Student: I have been told that the pad surface warms from the leading to the trailing edge of the wafer as the square root of the distance slid. But friction delivers heat at a steady rate. Twice the distance means twice the heat, so I would expect twice the temperature rise.

Lecturer: Twice the heat, yes. Twice the rise would follow if that heat stayed in a layer of fixed thickness. We shall let the heat conduct into the pad and find out how thick the heated layer becomes. First, the premises, so that you know what to attack.

(1) The pad is flat, ungrooved and homogeneous, with constant thermal conductivity k, density ρ and specific heat c. It moves in a straight line at constant speed V under a wafer that is held still.

(2) The nominal pressure p and the friction coefficient μ are the same everywhere under the wafer and do not change with time.

(3) All the work done by friction turns into heat at the interface. A constant fraction g of this heat enters the pad, spread evenly over the nominal contact area.

(4) A pad point arrives at the leading edge with the pad at one uniform temperature throughout its depth.

(5) Inside the pad, heat is conducted along the depth direction alone, and the pad is treated as infinitely deep. Surface cooling is neglected: no loss is subtracted from the heat input of premise (3).

Student: Premise (3) already bothers me. A pad touches the wafer through asperities, not over its whole area.

Lecturer: Then read the result as what premise (3) makes it: the surface temperature of a pad heated evenly. The model does not resolve hot spots at single asperities. The total heat entering a nominal area is still the heat we count.

Student: Fine. How much heat is that?

Lecturer: Take a nominal area A. The normal force on it is pA, so the friction force is μpA. The wafer is still and the pad slides at V, so the force dissipates the power μpAV. Divide by A and keep the fraction g. The heat flux into the pad is

q = g μ p V.

By premises (1) to (3) it is constant while the point is under the wafer.

Now the coordinates. Follow one pad point. Let t be the time since it passed the leading edge, so that the distance slid is x = Vt. Let z be the depth below the pad surface, with z = 0 at the surface. Let θ(z,t) be the temperature rise above the entry temperature, and let J(z,t) be the heat flux, counted positive into the pad. Fourier's law reads

J = −k ∂θ/∂z.

Consider a thin slice between z and z + dz. Per unit area it gains heat at the rate J(z,t) − J(z+dz,t) = −(∂J/∂z) dz, and this warms a heat capacity ρc dz. Therefore

ρc ∂θ/∂t = −∂J/∂z.

Insert Fourier's law and define the diffusivity α = k/(ρc):

∂θ/∂t = α ∂²θ/∂z².

Student: So now you solve for θ with a condition on its slope at the surface. That looks awkward.

Lecturer: It is simpler to solve for the flux first, because the flux is what we know at the surface. Differentiate Fourier's law with respect to time and use the energy balance:

∂J/∂t = −k ∂/∂z (∂θ/∂t) = (k/ρc) ∂²J/∂z² = α ∂²J/∂z².

The flux obeys the same diffusion equation as the temperature. Its conditions are

J(0,t) = q for t > 0,
J(z,0) = 0 for z > 0,
J → 0 as z → ∞.

Student: That is still a partial differential equation.

Lecturer: Look at what happens when z is replaced by λz and t by λ²t, for any positive λ. The equation keeps its form, because both sides acquire the factor 1/λ². The three conditions are unchanged as well. This suggests a solution that depends on z and t through a combination which the replacement leaves alone. Choose

η = z / (2√(αt)), J = q f(η).

The derivatives of η are ∂η/∂t = −η/(2t) and ∂η/∂z = 1/(2√(αt)). Hence

∂J/∂t = −q η f′/(2t),
α ∂²J/∂z² = α q f″/(4αt) = q f″/(4t).

Set them equal and multiply by 4t/q:

f″ = −2η f′.

This is a first-order equation for f′, with the solution f′ = −C exp(−η²), where C is a constant. The conditions become f(0) = 1 and f(∞) = 0. Integrating f′ from 0 to ∞ gives

−1 = −C ∫₀^∞ exp(−s²) ds = −C √π/2,

so C = 2/√π. Integrating from η to ∞ instead gives

f(η) = (2/√π) ∫_η^∞ exp(−s²) ds = erfc(η),

which is the definition of the complementary error function. The flux is

J(z,t) = q erfc( z / (2√(αt)) ).

Student: At a fixed depth, as t goes to zero, η goes to infinity and the flux vanishes. So the initial condition is met. But I asked about temperature.

Lecturer: Recover it from Fourier's law. Far down in the pad the rise is zero, so integrate the slope from depth z to infinity:

θ(z,t) = (1/k) ∫_z^∞ J(z′,t) dz′.

At the surface, change the variable to η, with dz′ = 2√(αt) dη:

θ(0,t) = (2q√(αt)/k) ∫₀^∞ erfc(η) dη.

Student: And where does that last integral come from?

Lecturer: Write out erfc and exchange the order of integration. The integrand is positive, so the exchange is allowed. For each s, the variable η runs from 0 to s:

∫₀^∞ erfc(η) dη = (2/√π) ∫₀^∞ exp(−s²) (∫₀^s dη) ds
= (2/√π) ∫₀^∞ s exp(−s²) ds
= (2/√π) · (1/2)
= 1/√π.

The surface rise is therefore

θ(0,t) = (2q/k) √(αt/π).

Student: I see k in the denominator and another k hidden in α.

Lecturer: Combine them. Since α = k/(ρc),

√α / k = 1/√(kρc) = 1/e_p, with e_p = √(kρc).

The quantity e_p is the effusivity of the pad. So θ(0,t) = 2q√(t/π)/e_p. Now put in q = gμpV and t = x/V. The speed factors combine as V√(x/V) = √(Vx), and we have

ΔT(x) = 2gμp√(Vx/π)/e_p.

That is the square-root heating law, where ΔT(x) is the surface rise θ(0, x/V).

Student: You guessed the form of the flux, though. How do I know that there isn't a second solution with a different surface temperature?

Lecturer: Two things are needed. First, our θ must satisfy the original problem. Its slope returns J by construction, so the surface flux is right. For the time derivative, use the flux equation under the integral:

∂θ/∂t = (α/k) ∫_z^∞ ∂²J/∂z′² dz′ = −(α/k) ∂J/∂z = α ∂²θ/∂z².

The contribution from infinite depth is zero because ∂J/∂z vanishes there. Also, J is nowhere negative, so θ(z,t) is at most θ(0,t), which goes to zero with √t. The pad starts at its entry temperature, as required.

Second, suppose that there were two solutions, both falling off with depth fast enough for the following integrals to exist and for the boundary term at infinity to vanish. Their difference w obeys the diffusion equation, starts from zero and has zero slope at z = 0, since both solutions carry the same surface flux. Define E(t) = (1/2)∫₀^∞ w² dz. Then, integrating by parts,

dE/dt = α ∫₀^∞ w ∂²w/∂z² dz = −α ∫₀^∞ (∂w/∂z)² dz ≤ 0.

E starts at zero, cannot grow and cannot be negative. So E stays zero, w is zero, and the two solutions coincide.

Student: All right. But you promised to tell me how thick the heated layer is.

Lecturer: Begin with the stored heat. Per unit area it is ρc∫₀^∞ θ dz. Insert the integral for θ and exchange the order of integration:

ρc ∫₀^∞ θ dz = (ρc/k) ∫₀^∞ z′ J(z′,t) dz′ = (1/α) · q · 4αt ∫₀^∞ η erfc(η) dη.

The same exchange as before gives ∫₀^∞ η erfc(η) dη = (2/√π) ∫₀^∞ (s²/2) exp(−s²) ds = (1/√π)(√π/4) = 1/4. The stored heat is qt, which is what friction has delivered.

Now define an equivalent thickness δ: the layer which would hold the same heat if it were all at the surface temperature. Then ρc δ θ(0,t) = qt, and

δ = qt / (ρc θ(0,t)) = √(παt)/2.

The heat grows as t, the thickness as √t, and their quotient, the surface rise, as √t. Your doubled distance does double the heat, but it is shared by a layer thicker by the factor √2.

Student: Then I have a complaint about speed. The flux is proportional to V. Why does the result contain √V?

Lecturer: Because you compare at the same x. A faster pad receives a larger flux, q ∝ V, but reaches x sooner, t ∝ 1/V. The rise goes as q√t, hence as √V. If you compare at the same time under the wafer instead, q√t is proportional to V, and your intuition is right.

Student: What if g isn't constant? The slurry film could be different near the leading edge.

Lecturer: Then the premise fails and so does the pure square root. The equation is linear, so you can see how. Suppose that the flux is q₁ up to time t₁ and q₂ afterwards. That is a flux q₁ running from the start plus an extra flux q₂ − q₁ switched on at t₁. Add the two surface rises, for t > t₁:

θ(0,t) = (2/(e_p√π)) [ q₁√t + (q₂ − q₁)√(t − t₁) ].

For q₂ = q₁ the second term disappears and the law returns.

Student: And if the wafer rotates? Your still wafer seems too convenient.

Lecturer: Take the case where pad and wafer turn with the same angular velocity Ω about parallel axes at the positions a and b, a distance d apart. At the position r, the pad moves with Ω × (r − a) and the wafer with Ω × (r − b). The difference is Ω × (b − a). It does not depend on r, and its magnitude is V = Ωd. The friction flux is again uniform and constant, and the conduction problem in z and t is the one that we solved. The law holds with x = Vt, the distance slid relative to the wafer.

Student: Is that the distance which I would draw on the machine, along the path of the pad point?

Lecturer: It depends on the pad radius. A pad point at the radius r from the pad axis moves at the speed Ωr, so in the time t it covers an arc s = Ωrt. The slid distance is x = Ωdt = s d/r. The two agree on the circle through the wafer axis, where r = d.

Student: Back to the straight path, then. Does every pad point leave with the same rise?

Lecturer: No, since the chords differ in length. Let R be the wafer radius and y the sideways offset of the path from the wafer centre. The path under the wafer has the length 2√(R² − y²). Put this into the law, and the exit rise relative to the central path is

ΔT_exit(y)/ΔT_exit(0) = (1 − y²/R²)^(1/4).

At y = R/2 this ratio is 0.931.

Along any one path of length ℓ, the mean surface rise is two thirds of the exit rise, because (1/ℓ)∫₀^ℓ √x dx = (2/3)√ℓ.

Student: One more objection. You let heat flow down into the pad but not along it, although the surface is hotter at the trailing edge than at the leading edge.

Lecturer: Let us compare the terms. In coordinates fixed to the wafer, the temperature field is steady, and the balance with conduction along the path included, but sideways conduction still left out, would be

V ∂θ/∂x = α (∂²θ/∂x² + ∂²θ/∂z²).

We dropped the first term on the right. Evaluate it at the surface with our own result, θ = B√x, where B does not depend on x. Then ∂θ/∂x = B/(2√x) and ∂²θ/∂x² = −B/(4x√x). The size of the dropped term relative to the term on the left is

α |∂²θ/∂x²| / (V ∂θ/∂x) = α/(2Vx).

It falls as the point slides on. Where 2Vx = α, it equals one, so the estimate gives no support for dropping the term right at the leading edge.

Student: Then give me numbers, for a solid polyurethane pad under a 300 mm oxide wafer.

Lecturer: We take the central path, x = 300 mm, with a still wafer. The operating conditions are p = 20 kPa and V = 1 m/s. The rest are assumed parameters of a model pad and its contact, so the temperatures belong to this model:

friction coefficient μ = 0.4 (assumed)
fraction of heat entering the pad g = 0.5 (assumed)
conductivity k = 0.2 W/(m K) (assumed)
density ρ = 1000 kg/m³ (assumed)
specific heat c = 1500 J/(kg K) (assumed)
pad thickness L = 2 mm (assumed)

Student: The flux first. q = gμpV = 4 kW/m². The time under the wafer is t = x/V = 0.300 s.

Lecturer: And the pad properties give

α = k/(ρc) = 0.133 mm²/s,
e_p = √(kρc) = 548 J m⁻² K⁻¹ s^(−1/2).

Student: So at the trailing edge

ΔT = 2gμp√(Vx/π)/e_p = 4.51 K.

A quarter of the way across, the root is half as large, so the rise there is 2.26 K. The mean along the path is 3.01 K. But your infinitely deep pad is only 2 mm thick.

Lecturer: Check it with the flux solution. The equivalent heated thickness at the trailing edge is δ = √(παt)/2 = 0.177 mm. At the depth L, the flux as a fraction of the surface flux is erfc(L/(2√(αt))) = 1.54 × 10⁻¹², which is below 10⁻⁶. For conduction along the path, the surface ratio at the trailing edge is α/(2Vx) = 2.22 × 10⁻⁷, also below 10⁻⁶.

The plot below shows the surface rise along the central path at p = 20 kPa and V = 1 m/s, with the pad and contact parameters listed above, next to the proportional rise you first expected, drawn to the same exit value. The square-root curve climbs steeply behind the leading edge and then flattens, so it lies above the straight line everywhere between the two edges. The lines marking a quarter of the path and half the exit rise cross on the curve.

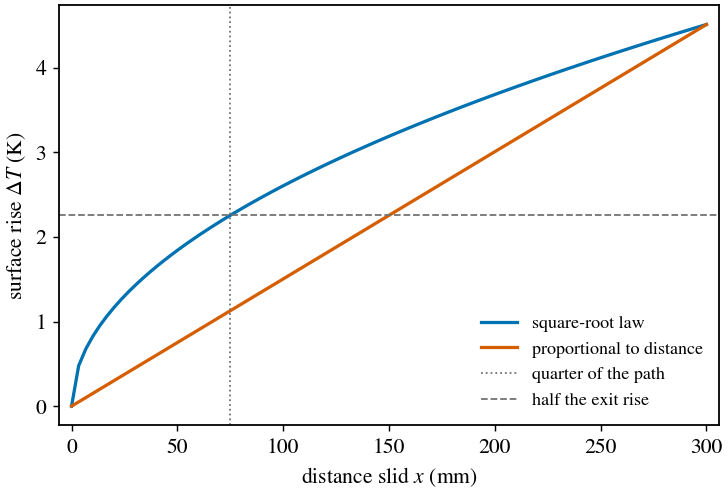

Student: So half of the trailing-edge rise is reached in the first quarter of the path, and the other half takes the remaining three quarters: 2.26 K over 75 mm, then another 2.26 K over 225 mm.